\section*{Appendix: Small-polaron conductivity to second order in the transfer integral}

\subsection*{Premises and conventions}

A carrier of charge $\pm e$ moves on a simple cubic lattice of dimension $d$, lattice constant $a$, with $N$ sites labelled by integer vectors $\mathbf m$. The unit vector along the field axis is $\boldsymbol\delta$. Phonon wave vectors $\mathbf q$ are dimensionless, so that a lattice wave has the phase $\mathbf q\cdot\mathbf m$, and $\omega_{\mathbf q}=\omega_{-\mathbf q}$. SI units are used, $k$ is Boltzmann's constant and $\beta=1/kT$. The Hamiltonian is
\begin{equation}
\begin{aligned}
H={}&-J\sum_{\langle \mathbf m'\mathbf m\rangle}|\mathbf m'\rangle\langle\mathbf m|
+\sum_{\mathbf q}\hbar\omega_{\mathbf q}b^\dagger_{\mathbf q}b_{\mathbf q}\\
&+\sum_{\mathbf m,\mathbf q}\hbar\omega_{\mathbf q}|\mathbf m\rangle\langle\mathbf m|
\left(\alpha^*_{\mathbf m\mathbf q}b_{\mathbf q}+\alpha_{\mathbf m\mathbf q}b^\dagger_{\mathbf q}\right),
\qquad \alpha_{\mathbf m\mathbf q}=\frac{g}{\sqrt N}e^{-i\mathbf q\cdot\mathbf m},
\end{aligned}
\label{H}
\end{equation}
where the first sum runs over ordered pairs of nearest neighbours and $g$ is real and independent of $\mathbf q$. Four premises fix the calculation.
\begin{enumerate}
\item The carriers are independent and nondegenerate with density $n$, so the conductivity is $n$ times a one-carrier quantity.
\item The conductivity is kept to order $J^2$.
\item The phonons are harmonic and in thermal equilibrium.
\item The limit $N\to\infty$ is taken first. Time integrals then carry a factor $e^{-\eta t^2}$ with $\eta\to0^+$.
\end{enumerate}

\subsection*{Lang--Firsov transformation}

Define the displacement operator
\begin{equation}
D(\alpha)=\exp\sum_{\mathbf q}\left(\alpha_{\mathbf q}b^\dagger_{\mathbf q}-\alpha^*_{\mathbf q}b_{\mathbf q}\right),
\qquad D(\alpha)\,b_{\mathbf q}\,D^\dagger(\alpha)=b_{\mathbf q}-\alpha_{\mathbf q},
\end{equation}
and the unitary operator $U=\sum_{\mathbf m}|\mathbf m\rangle\langle\mathbf m|D_{\mathbf m}$ with $D_{\mathbf m}=D(\alpha_{\mathbf m})$. For a carrier on site $\mathbf m$, completing the square in the last two terms of \eqref{H} gives
\begin{equation}
\sum_{\mathbf q}\hbar\omega_{\mathbf q}(b^\dagger_{\mathbf q}+\alpha^*_{\mathbf m\mathbf q})(b_{\mathbf q}+\alpha_{\mathbf m\mathbf q})-\sum_{\mathbf q}\hbar\omega_{\mathbf q}|\alpha_{\mathbf m\mathbf q}|^2 .
\end{equation}
The transformation removes the shifts of $b_{\mathbf q}$ and $b_{\mathbf q}^\dagger$. What remains is the free phonon energy and the polaron shift $-(g^2/N)\sum_{\mathbf q}\hbar\omega_{\mathbf q}$, which is the same on every site. Hence
\begin{equation}
UHU^\dagger=\text{const}+\sum_{\mathbf q}\hbar\omega_{\mathbf q}b^\dagger_{\mathbf q}b_{\mathbf q}
-J\sum_{\langle \mathbf m'\mathbf m\rangle}|\mathbf m'\rangle\langle\mathbf m|\,D_{\mathbf m'}D^\dagger_{\mathbf m}.
\label{HLF}
\end{equation}
The product rule
\begin{equation}
D(\alpha)D(\gamma)=D(\alpha+\gamma)\exp\Big(i\,\mathrm{Im}\sum_{\mathbf q}\alpha_{\mathbf q}\gamma^*_{\mathbf q}\Big)
\label{prod}
\end{equation}
turns $D_{\mathbf m'}D^\dagger_{\mathbf m}$ into one displacement $D(\lambda)$ with $\lambda=\alpha_{\mathbf m'}-\alpha_{\mathbf m}$. Its phase is proportional to $\sum_{\mathbf q}\sin[\mathbf q\cdot(\mathbf m'-\mathbf m)]$, which vanishes because $\mathbf q$ and $-\mathbf q$ cancel. For neighbours along the field axis
\begin{equation}
|\lambda_{\mathbf q}|^2=\frac{2g^2}{N}(1-\cos q_1),\qquad q_1=\mathbf q\cdot\boldsymbol\delta .
\label{lambda}
\end{equation}

\subsection*{Velocity and its correlation function}

The position along the field is $X=a\sum_{\mathbf m}m_1|\mathbf m\rangle\langle\mathbf m|$. It commutes with $U$ and with the phonon operators, so the hopping term alone contributes to $v=(i/\hbar)[H,X]$. In the transformed frame
\begin{equation}
v=\frac{iJa}{\hbar}\sum_{\mathbf m}\left(T_{\mathbf m}-T^\dagger_{\mathbf m}\right),\qquad
T_{\mathbf m}=|\mathbf m+\boldsymbol\delta\rangle\langle\mathbf m|\,D_{\mathbf m+\boldsymbol\delta}D^\dagger_{\mathbf m}.
\end{equation}
The product $v(t)v(0)$ is already of order $J^2$. By premise 2 its time evolution and its thermal weight are therefore taken at $J=0$. Each site then has probability $1/N$, and the trace retains the products in which the second hop reverses the first. From each site there are two such first hops along the axis, and $(iJa/\hbar)^2$ times the $-1$ of the cross term is positive:
\begin{equation}
\langle v(t)v(0)\rangle=2\left(\frac{Ja}{\hbar}\right)^2C(t),\qquad
C(t)=\langle D^\dagger(\lambda)(t)\,D(\lambda)\rangle .
\label{vv}
\end{equation}

Free evolution replaces $\lambda_{\mathbf q}$ by $\lambda_{\mathbf q}e^{i\omega_{\mathbf q}t}$. By \eqref{prod} the product in $C(t)$ is a displacement by $\lambda_{\mathbf q}(1-e^{i\omega_{\mathbf q}t})$ times the phase factor $\exp(-i\sum_{\mathbf q}|\lambda_{\mathbf q}|^2\sin\omega_{\mathbf q}t)$. For harmonic modes in equilibrium, Bloch's theorem gives $\langle D(\gamma)\rangle=\exp[-\sum_{\mathbf q}|\gamma_{\mathbf q}|^2(\bar n_{\mathbf q}+\tfrac12)]$ with the Bose occupation $\bar n_{\mathbf q}$. Since $|1-e^{i\omega_{\mathbf q}t}|^2=2(1-\cos\omega_{\mathbf q}t)$,
\begin{equation}
\begin{aligned}
C(t)&=e^{-S_T}e^{\Phi(t)},\qquad S_T=\sum_{\mathbf q}|\lambda_{\mathbf q}|^2(2\bar n_{\mathbf q}+1),\\
\Phi(t)&=\sum_{\mathbf q}|\lambda_{\mathbf q}|^2\left[(\bar n_{\mathbf q}+1)e^{-i\omega_{\mathbf q}t}+\bar n_{\mathbf q}e^{i\omega_{\mathbf q}t}\right].
\end{aligned}
\label{C}
\end{equation}

\subsection*{Kubo formula}

For $\Omega\ne0$ the Kubo formula with the fluctuation--dissipation theorem reads
\begin{equation}
\mathrm{Re}\,\sigma(\Omega)=ne^2\,\frac{1-e^{-\beta\hbar\Omega}}{2\hbar\Omega}\int_{-\infty}^{\infty}dt\,e^{i\Omega t}\langle v(t)v(0)\rangle .
\label{kubo}
\end{equation}
The integrand is analytic in $t$, and $\Phi$ is bounded in the strip $-\beta\hbar/2\le\mathrm{Im}\,t\le0$. The factor $e^{-\eta t^2}$ makes the ends of the strip vanish, so the path may be moved to $t-i\beta\hbar/2$. For $\eta\to0^+$ the shift leaves the convergence factor unchanged. With $x_{\mathbf q}=\hbar\omega_{\mathbf q}/2kT$,
\begin{equation}
(\bar n_{\mathbf q}+1)e^{-x_{\mathbf q}}=\bar n_{\mathbf q}e^{x_{\mathbf q}}=\frac{1}{2\sinh x_{\mathbf q}},
\end{equation}
and $\Phi$ becomes the real, even function
\begin{equation}
\varphi(t)=\frac{2g^2}{N}\sum_{\mathbf q}(1-\cos q_1)\frac{\cos\omega_{\mathbf q}t}{\sinh x_{\mathbf q}} .
\label{phi}
\end{equation}
The shift also multiplies $e^{i\Omega t}$ by $e^{\beta\hbar\Omega/2}$, and $(1-e^{-\beta\hbar\Omega})e^{\beta\hbar\Omega/2}=2\sinh(\beta\hbar\Omega/2)$. A constant has no Fourier component at $\Omega\neq0$, so 1 may be subtracted from $e^{\varphi}$. Equations \eqref{vv} and \eqref{kubo} then give, per cubic axis,
\begin{equation}
\mathrm{Re}\,\sigma(\Omega)=\frac{2ne^2a^2J^2}{\hbar^3}\,
\frac{\sinh(\hbar\Omega/2kT)}{\Omega}\,e^{-S_T}
\int_{-\infty}^{\infty}dt\,\cos(\Omega t)\left[e^{\varphi(t)}-1\right].
\label{main}
\end{equation}

\subsection*{Dispersionless phonons: a series of lines}

Let $\omega_{\mathbf q}=\omega$ and $x=\hbar\omega/2kT$. Because $N^{-1}\sum_{\mathbf q}(1-\cos q_1)=1$,
\begin{equation}
S_T=2g^2\coth x,\qquad \varphi(t)=z\cos\omega t,\qquad z=\frac{2g^2}{\sinh x}.
\label{z}
\end{equation}
The expansion $e^{z\cos\omega t}=\sum_l I_l(z)e^{il\omega t}$ in modified Bessel functions, inserted in \eqref{main}, yields for $\Omega>0$
\begin{equation}
\mathrm{Re}\,\sigma(\Omega)=\frac{4\pi ne^2a^2J^2}{\hbar^3}e^{-2g^2\coth x}
\sum_{l=1}^{\infty}\frac{\sinh(lx)}{l\omega}\,I_l(z)\,\delta(\Omega-l\omega).
\end{equation}
The line $l$ is the net absorption of $l$ quanta. The integral in \eqref{main} also contains $2\pi[I_0(z)-1]\delta(\Omega)$. This term is singular at $\Omega=0$, so a dispersionless band gives no finite dc mobility at this order. Phonon dispersion spreads the term over a range of frequencies.

\subsection*{Mobility and Holstein's rate}

Define
\begin{equation}
W(\Omega)=\frac{J^2}{\hbar^2}e^{-S_T}\int_{-\infty}^{\infty}dt\,\cos(\Omega t)\left[e^{\varphi(t)}-1\right].
\label{W}
\end{equation}
With $\mathrm{Re}\,\sigma=ne\mu$ and $y=\hbar\Omega/2kT$, equation \eqref{main} becomes
\begin{equation}
\mu(\Omega)=\frac{ea^2W(\Omega)}{kT}\,\frac{\sinh y}{y}.
\label{mu}
\end{equation}
If $W(\Omega)$ has a finite limit $W$ at $\Omega\to0$, then
\begin{equation}
\mu=\frac{ea^2W}{kT}.
\end{equation}
This $W$ is Holstein's phonon-assisted rate of hopping to one given neighbour. Fermi's golden rule for the last term of \eqref{HLF} gives the rate $(J^2/\hbar^2)\int dt\,C(t)$. Removing the constant part $e^{-S_T}$ of $C(t)$, which belongs to transfer without phonon exchange, and shifting the path as before reproduces \eqref{W} at $\Omega=0$.

\subsection*{Narrow optical band}

Take a band of full width $\Delta$,
\begin{equation}
\omega_{\mathbf q}=\omega+\frac{\Delta}{2d}\sum_{i=1}^{d}\cos q_i ,
\end{equation}
and, as the narrow-band premise, evaluate the thermal factors $\sinh x_{\mathbf q}$ and $\coth x_{\mathbf q}$ at the band centre. Then $S_T$ and $z$ are those of \eqref{z}. The dispersion is kept in the phases $\omega_{\mathbf q}t$, because $t$ is unbounded. Let $\mathcal J_0$ and $\mathcal J_1$ be Bessel functions and $s=\Delta t/2d$. The $\mathbf q$ integrals factorise. Each transverse axis gives $\mathcal J_0(s)$, and the field axis gives
\begin{equation}
\int_{-\pi}^{\pi}\frac{dq}{2\pi}(1-\cos q)e^{is\cos q}=\mathcal J_0(s)-i\mathcal J_1(s).
\end{equation}
Therefore
\begin{equation}
\varphi=F+F^*,\qquad F=\frac z2e^{i\omega t}A_d(s),\qquad
A_d=\mathcal J_0^{\,d-1}(\mathcal J_0-i\mathcal J_1).
\end{equation}

Expand $e^{\varphi}=\sum_{j,k}F^jF^{*k}/(j!\,k!)$. The frequencies in the term $(j,k)$ lie within $(j+k)\Delta/2$ of $(j-k)\omega$. For $0<\Omega<\omega$ a term with $j\ne k$ can contribute when $j+k\ge2(\omega-\Omega)/\Delta$, and at no lower order. As a second narrow-band premise these high orders are dropped. The terms $j=k$ sum to
\begin{equation}
\sum_{k=0}^{\infty}\frac{|F|^{2k}}{(k!)^2}=I_0(2|F|)=I_0(z|A_d|),
\end{equation}
and with $dt=(2d/\Delta)\,ds$
\begin{equation}
W(\Omega)=\frac{J^2}{\hbar^2}e^{-2g^2\coth x}\,\frac{4d}{\Delta}
\int_0^\infty ds\,\cos\!\left(\frac{2d\,\Omega}{\Delta}s\right)\left[I_0(z|A_d(s)|)-1\right].
\label{Wd}
\end{equation}

At large $s$ both Bessel functions are bounded by a constant times $s^{-1/2}$, so $|A_d|^2$ is bounded by a constant times $s^{-d}$. Since $I_0(u)-1$ is of order $u^2$ for small $u$, the integral converges at $\Omega=0$ for $d=2$ and $d=3$, and the dc mobility is finite.

In one dimension $|A_1|^2=\mathcal J_0^2+\mathcal J_1^2\to2/(\pi s)$, so that
\begin{equation}
I_0(z|A_1|)-1=\frac{p_1}{s}+O(s^{-2}),\qquad p_1=\frac{z^2}{2\pi},
\end{equation}
and the integral diverges logarithmically at $\Omega=0$. Its source is the band edge $q=\pi$, where the phonon group velocity vanishes while $1-\cos q$ does not. The second-order mobility of the chain must therefore be stated at a finite frequency. Let $\nu=2\Omega/\Delta$ and $p_2=z^4/(16\pi^2)$, the latter being the coefficient of the non-oscillating $s^{-2}$ term. With the cosine transforms of $(1+s^2)^{-1/2}$ and $(1+s^2)^{-1}$, which are $K_0(\nu)$ and $(\pi/2)e^{-\nu}$, the integral in \eqref{Wd} is
\begin{equation}
\begin{aligned}
G(\nu)={}&p_1K_0(\nu)+\frac{\pi}{2}p_2e^{-\nu}\\
&+\int_0^\infty ds\cos(\nu s)\left[I_0(z|A_1|)-1-\frac{p_1}{\sqrt{1+s^2}}-\frac{p_2}{1+s^2}\right],
\end{aligned}
\label{G}
\end{equation}
whose last integral converges absolutely. The rate is
\begin{equation}
W(\Omega)=\frac{J^2}{\hbar^2}e^{-2g^2\coth x}\,\frac{4}{\Delta}\,G\!\left(\frac{2\Omega}{\Delta}\right).
\label{W1}
\end{equation}
As $\nu\to0$, $K_0(\nu)\to\ln(2/\nu)-\gamma$ with Euler's constant $\gamma$. Each tenfold reduction of the frequency then adds $p_1\ln10$ to $G$.

\subsection*{Numerical illustration}

Consider a model oxide chain with an optical band of width $\Delta/\omega=$ 0.1 at $T=$ 300 K. The assumed parameters are $\hbar\omega=$ 50 meV, $g^2=$ 4, $J=$ 10 meV and $a=$ 0.4 nm. The mobility is evaluated at $\Omega/\omega=$ 0.01, where the dropped terms start at $j+k\ge$ 19.8.

From \eqref{z}, $x=$ 0.967, $2g^2\coth x=$ 10.7 and $z=$ 7.11. The scaled frequency is $\nu=$ 0.20, and \eqref{G} gives $G=$ 194. Equation \eqref{W1} then yields
\[
W(\Omega)=\text{5.30 \times 10^{11} s}^{-1},
\]
and \eqref{mu} gives the mobility of the model chain,
\[
\mu(\Omega)=\text{0.0328 cm}^2\,\text{V}^{-1}\,\text{s}^{-1}.
\]
In the limit $\Omega\to0$ each further tenfold reduction of the frequency raises the second-order mobility by 0.00313 cm$^2$\,V$^{-1}$\,s$^{-1}$.

The plot below shows $\mu(\Omega)$ of the model chain against $\Omega/\omega$ at $T=$ 300 K and $\Delta/\omega=$ 0.1, with the other parameters as above, together with its logarithmic limiting form for $\nu\to0$. Towards low frequency the mobility joins this straight line and keeps rising, so no dc value is reached. Towards higher frequency it falls below the line.

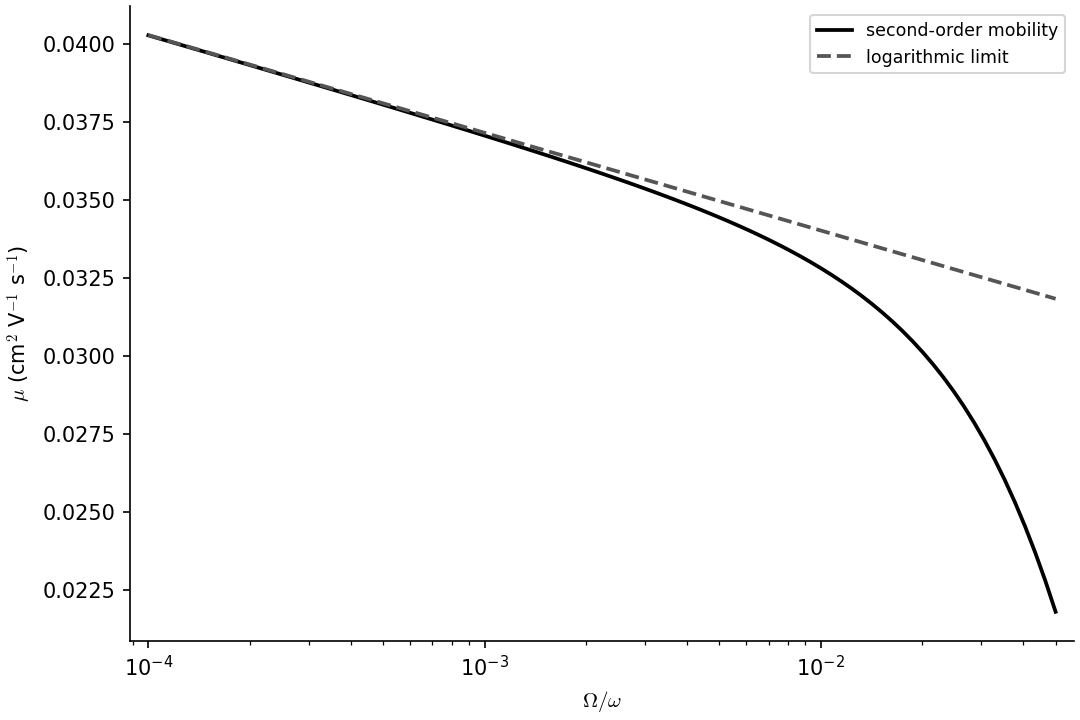

